# Drive field of a ferroelectric film, by polarisation and thickness

A ferroelectric film between imperfect electrodes carries a depolarising field, because the electrodes don't fully screen its polarisation charge. The map below comes from a Landau model with round coefficients, roughly the size expected for strained barium titanate. It shows the drive field $E$, the part of the film's field set by the applied voltage, that balances each polarisation $P$ at each thickness $d$. From it one can estimate the coercive field of a very thick film, far above the top edge.

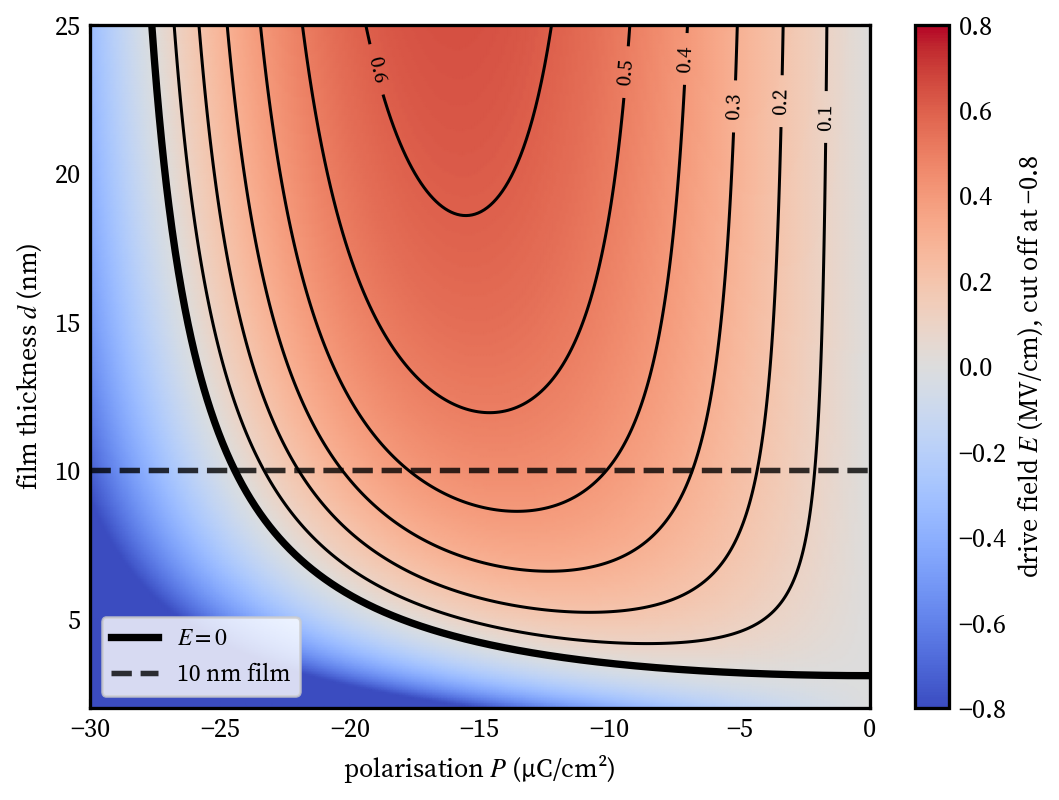

## What is drawn

The horizontal axis runs from $P=-30$ to 0 μC/cm², the vertical axis from $d=2$ to 25 nm. Colour gives $E$: blue for negative, pale grey near zero, red for positive. The darkest blue, in the lower left corner, marks every value at or below −0.8 MV/cm. The deepest red lies at the top, near the middle of the polarisation range. The right edge, where $P=0$, is grey from bottom to top.

A thick black line marks $E=0$. It enters at the top near −28 μC/cm², drops steeply, then bends to the right and flattens, meeting the right edge horizontally at about 3.1 nm. Blue lies below and to the left of it, red above and to the right.

Inside the red region are six thin contours, for 0.1 to 0.6 MV/cm in steps of 0.1. They are nested, lopsided U shapes, open at the top. The outermost, 0.1, has its lowest point near 4 nm; the innermost, 0.6, has it near 18.6 nm. From the outer contour to the inner one, these lowest points also shift left, from about −8 to −16 μC/cm².

A dashed horizontal line marks a 10 nm film. It cuts each contour from 0.1 to 0.4 twice and passes about 2 nm beneath the bottom of the 0.5 contour.

## What it means

Follow one film along its horizontal row. With no drive, it rests on the thick line, negatively polarised. As $E$ rises, the film moves right into stronger red until it reaches the row's maximum. A larger field has no equilibrium with negative $P$, so the film switches. That maximum is the coercive field for uniform reversal. For the 10 nm film, the dashed line's crossings place it between two neighbouring contour values.

The bottom of a contour is more precise. There a horizontal row just touches the contour, so the contour's value is the coercive field of a film of exactly that thickness. Six contours thus give six coercive fields.

The thick line supplies one more number. Its right end is the critical thickness $d^*$, below which uniform reversal has no hysteresis loop.

## Estimating the thick-film limit

The depolarising field weakens the linear Landau term by an amount that falls almost as $1/d$ and cancels the term entirely at $d^*$. The coercive field varies as the remaining coefficient to the power 3/2: one power from the weaker restoring field, half a power from the smaller polarisation at which stability ends. Hence

$$E_c(d)\approx E_\infty\left(1-\frac{d^*}{d}\right)^{3/2},$$

where $E_c$ is the coercive field and $E_\infty$ its thick-film limit. The 0.6 contour gives

$$E_\infty\approx\frac{0.6}{(1-3.1/18.6)^{3/2}}\approx0.79\ \text{MV/cm}.$$

Repeat this with the bottom of the 0.5 contour. The result should agree to about 0.01 MV/cm, although that film is much thinner.

The approach to the limit is slow. Reaching 90% of $E_\infty$ requires $1-d^*/d\approx0.93$, or a thickness of roughly 45 nm, nearly twice the height of the map.

These fields are upper limits for the model film. Domains and thermally formed nuclei, both left out here, can reverse it earlier.